How does the surface field steer photodissociation of an adsorbed precursor?

A dilute layer of a model carbonyl precursor lies on a flat, nonmagnetic model metal in vacuum. Light of wavelength 337 nm arrives s-polarised at angle θ from the normal. If you change the angle or the metal, does dissociation speed up or slow down, and by what factor?

**Premises**

The transition dipoles lie in the surface plane, with a fixed distribution of directions. Dissociation follows direct absorption by the molecule, and the layer does not alter the field. Fields vary as exp(−iωt), and the metal has permittivity ε = −a + ib with a > 0, b ≥ 0.

**Step 1: the field at the molecule**

Let w = √(ε − sin²θ), with Im w > 0. Continuity of the tangential electric and magnetic fields gives

1 + r = t
cos θ (1 − r) = w t

Pause: what is 1 + r? Eliminating r gives t = 2 cos θ/(cos θ + w), so

F = |1 + r|² = 4 cos²θ / |cos θ + w|².

The dissociation rate per molecule is k = σ (I/hν) F. Here I is the incident power per area perpendicular to the beam. The cross section σ includes the dissociation yield and refers to the same molecules in the incident wave alone. Hold σ and I fixed, so that k follows F.

**Step 2: a shortcut for predictions**

Set b = 0. Then w = i√(a + sin²θ), and the denominator becomes cos²θ + sin²θ + a. Hence

F = 4 cos²θ/(1 + a) for b = 0.

**Step 3: the starting point**

Take θ = 30°, assumed a = 2 and b = 0.3, I = 10 mW/cm² and an assumed σ = 10⁻¹⁹ cm². The full formula gives F = 0.940 and k = 0.00159 s⁻¹. Each change below starts from here.

**Change A: tilt the beam to 60°**

Predict before reading on.

Reasoning: the shortcut scales as cos²θ, so the rate should fall, to 0.333 of its starting value.
Calculation: the full formula gives a factor of 0.343.

**Change B: raise the loss b to an assumed 0.6**

Does more loss in the metal help the molecule?

Reasoning: write w = u + iv. Then v² = u² + a + sin²θ and b = 2uv, so u and v both grow with b. The denominator, (cos θ + u)² + v², grows too, and the rate falls. For the size, expand ln F to first order in b:

Δ ln F ≈ −Δb cos θ / [(1 + a)√(a + sin²θ)].

This predicts a factor of 0.944.
Calculation: the full formula gives 0.933.

**Change C: make the metal less negative, with an assumed a = 1**

Which way now?

Reasoning: the shortcut scales as 1/(1 + a), so the rate should rise, by a factor of 1.50.
Calculation: the full formula gives a factor of 1.41. Now F = 1.32, which exceeds 1: the molecule absorbs more than it would in the incident wave alone.

**Check yourself**

Apply A and C together. The shortcut multiplies their factors, predicting 0.500. The full formula gives 0.498: the rate falls, because the loss from tilting outweighs the gain from the new permittivity.

The angle θ varies from normal to grazing incidence in the plot of F for a = 2 and a = 1, with b = 0.3 in the full formula and b = 0 in the shortcut. Tilting the beam lowers F for both metals, while the less negative metal gives the larger F at the same angle short of grazing. The shortcut follows both trends but lies somewhat too high, because it leaves out the loss.

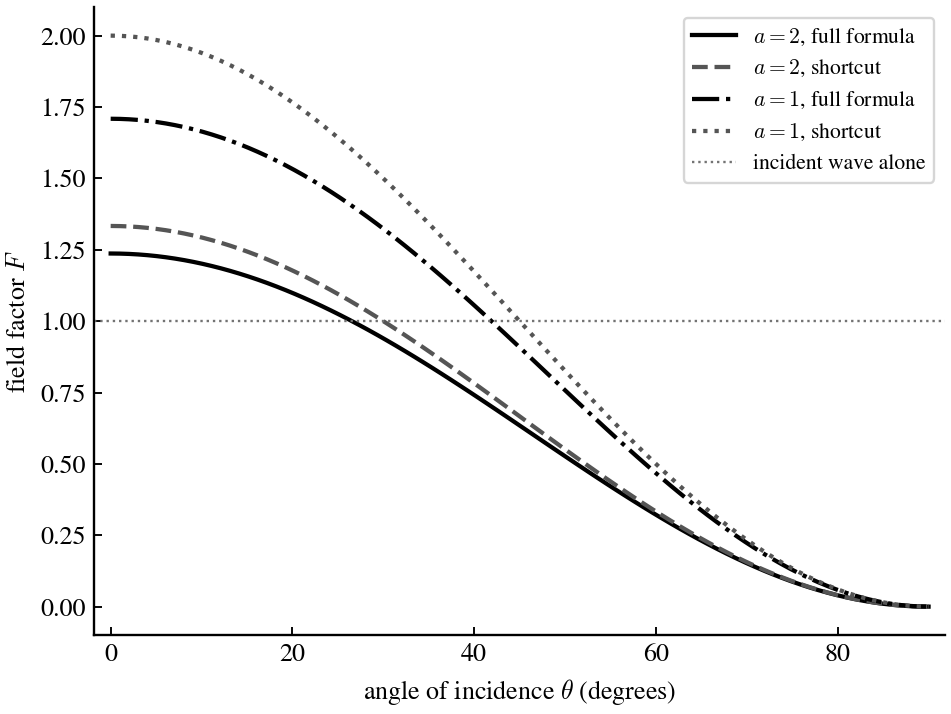

